# Phosphine site blocking in disilane growth: what if the phosphorus is not in adsorption equilibrium?

**Question.** I am modelling silicon growth from disilane with phosphine added, at 500 °C. Disilane needs $n$ adjacent free sites and phosphine competes for them, so at fixed disilane pressure $p_S$ I get

$$\frac{R}{R_0}=\left[\frac{1+K_Sp_S}{1+K_Sp_S+K_Pp_P}\right]^n ,$$

where $R_0$ is the rate without phosphine. The constant $K_P$ assumes that adsorbed phosphorus is in equilibrium with the gas. But my film is doped, so phosphorus also leaves the surface by being buried. Where does this enter, and how much does it change the ratio?

---

**Answer.** Burial weakens the suppression. To first order it multiplies your ratio by $1+n\,x\,g/k_d$, where $x$ is the number of phosphorus atoms buried per silicon atom deposited, $g$ is the growth rate in layers per second, and $k_d$ is the desorption rate constant of phosphorus. In the model below, the increase is 6.6 %.

## Where equilibrium enters

Take these premises:

- Sites are equivalent and occupied independently. One layer contains as many silicon atoms as there are sites.
- Disilane reacts from the gas on $n$ adjacent free sites, and its products leave the number of free sites unchanged. Hence $R\propto p_S\theta_*^n$, with $\theta_*$ the free fraction.
- Some disilane is also held reversibly, one molecule per site, with coverage $\theta_S=K_Sp_S\theta_*$.
- Phosphine occupies one site. It adsorbs at the rate $k_ap_P\theta_*$ per site and returns to the gas at the rate $k_d\theta_P$. Define $K_P=k_a/k_d$.

The site balance $\theta_*+\theta_S+\theta_P=1$ gives

$$\theta_*=\frac{1-\theta_P}{1+K_Sp_S},\qquad \rho\equiv\frac{R}{R_0}=(1-\theta_P)^n .$$

Nothing so far requires phosphorus to be in equilibrium. That assumption enters when adsorption is set equal to desorption alone. With

$$\beta=\frac{K_Pp_P}{1+K_Sp_S},$$

it reads $\beta(1-\theta_P)=\theta_P$. The coverage is then $\varphi=\beta/(1+\beta)$, and $\rho_0=(1-\varphi)^n$ is your formula.

## Adding the second exit

Let each deposited layer bury a fraction $\sigma$ of the surface phosphorus and expose free sites in its place. If the undoped film grows at $g_0$ layers per second, the doped one grows at $g_0\rho$, and burial removes phosphorus at the rate $\sigma g_0\rho\,\theta_P$ per site. In steady state,

$$\beta(1-\theta_P)=\theta_P\left[1+\varepsilon(1-\theta_P)^n\right],\qquad \varepsilon=\frac{\sigma g_0}{k_d}.$$

The assumption you asked about is therefore $\varepsilon\to0$.

For the first correction, put $\theta_P=\varphi-\delta$ and keep terms linear in $\varepsilon$ and $\delta$. The zeroth-order terms cancel, leaving

$$(1+\beta)\,\delta=\varepsilon\varphi(1-\varphi)^n .$$

Since $1/(1+\beta)=1-\varphi$, this is $\delta=\varepsilon\varphi(1-\varphi)^{n+1}$. Expanding $\rho=(1-\varphi+\delta)^n$ gives

$$\boxed{\;\rho\simeq\rho_0\left[1+n\,\varepsilon\,\varphi\,\rho_0\right]\;}$$

The sign is positive: burial frees sites, so growth is faster than the equilibrium formula says.

To this order $x=\sigma\varphi$ and $g=g_0\rho_0$, so the added term is $n\,x\,g/k_d$, as stated at the top. The product $xg$ is the phosphorus flux into the film per site.

The added term is proportional to $\varphi(1-\varphi)^n$. It vanishes at zero and at full phosphorus coverage, and it peaks at $\varphi=1/(n+1)$.

## Size at your temperature

You gave no rate constants, so this is a model calculation. Take $p_S=$ 10 Pa and $p_P=$ 0.01 Pa, with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $n$ | 2 |
| $K_S$ | 0.05 Pa⁻¹ |
| $K_P$ | 150 Pa⁻¹ |
| $g_0$ | 0.6 layers/s |
| $\sigma$ | 0.02 |
| desorption prefactor $\nu$ | 10¹³ s⁻¹ |
| desorption barrier $E_d$ | 2.2 eV |

The equilibrium coverage is $\varphi=$ 0.500, and the equilibrium formula gives $\rho_0=$ 0.250. The corresponding film has $x=$ 0.0100.

With $k_d=\nu e^{-E_d/k_BT}=$ 0.0456 s⁻¹, we get $\varepsilon=$ 0.263. The first correction raises the ratio to 0.266. Solving the full balance numerically gives 0.267.

The barrier enters exponentially, so here are two more assumed values, with $K_P$ and all other parameters held fixed:

| $E_d$ (eV) | $k_d$ (s⁻¹) | First correction (%) | Full change (%) |
|---|---|---|---|
| 2.1 | 0.205 | 1.47 | 1.48 |
| 2.2 | 0.0456 | 6.57 | 6.90 |
| 2.3 | 0.0102 | 29.5 | 36.3 |

In the last row the linear term falls visibly short of the full change, so use the full balance there.

The plot below shows the ratio $\rho=R/R_0$ against phosphine pressure at 500 °C and $p_S=$ 10 Pa, from the equilibrium formula and from the full balance with $E_d=$ 2.2 and 2.3 eV, all other parameters in the table above, including $K_P$, being held fixed. Burial lifts the ratio most at intermediate pressures, and more for the higher barrier, while the curves draw together towards both ends.

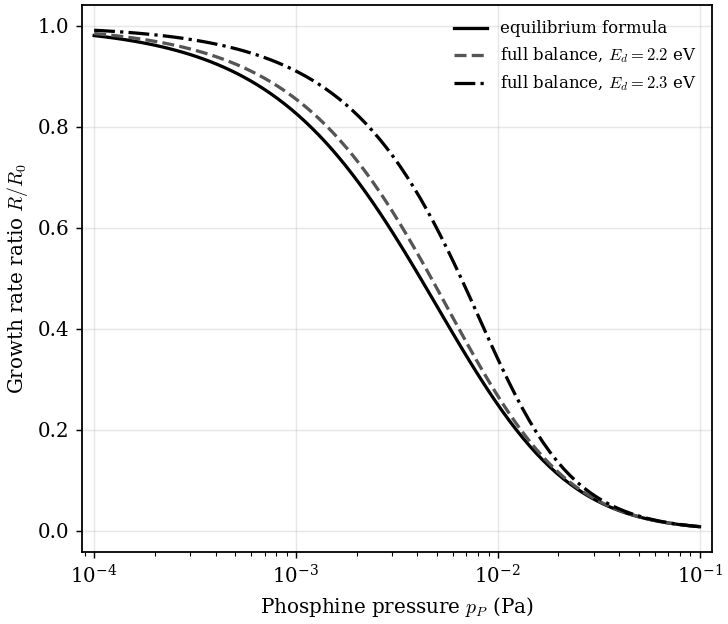

Each row has one steady state. For $n=2$, the left side of the balance minus the right has the slope

$$-(1+\beta)+\varepsilon(1-\theta_P)(3\theta_P-1)$$

with respect to $\theta_P$. The product of the two brackets is at most $1/3$, so the slope is negative throughout when $\varepsilon<3(1+\beta)$. All three rows satisfy this.

## What it does to your $K_P$

The full balance can be rearranged to

$$\rho=\left[1+\frac{\beta}{1+\varepsilon\rho}\right]^{-n}.$$

If you extract $K_P$ from one measured ratio with the equilibrium formula, you therefore obtain $K_P/(1+\varepsilon\rho)$. In the main model case, that is 0.934 of the true equilibrium constant.

## Does a strongly adsorbing dopant still act at tiny pressure?

Set $\rho=1/2$ in the last equation and solve for the phosphine pressure:

$$p_{1/2}=\frac{(1+K_Sp_S)(2^{1/n}-1)}{k_a}\left(k_d+\frac{\sigma g_0}{2}\right).$$

For the main model case this is 0.00469 Pa, against 0.00414 Pa from the equilibrium formula. It is 4.69 × 10⁻⁴ of the disilane pressure, so in this model a small phosphine pressure still halves the growth rate.

The dependence on binding strength does change. If stronger binding means a smaller $k_d$ at fixed $k_a$, the equilibrium formula sends $p_{1/2}$ to zero. With burial, a steady state at half rate needs a pressure that tends to the positive limit

$$\frac{(1+K_Sp_S)(2^{1/n}-1)\,\sigma g_0}{2k_a}.$$

At that point phosphine must replace what the film carries away, however firmly the phosphorus is bound.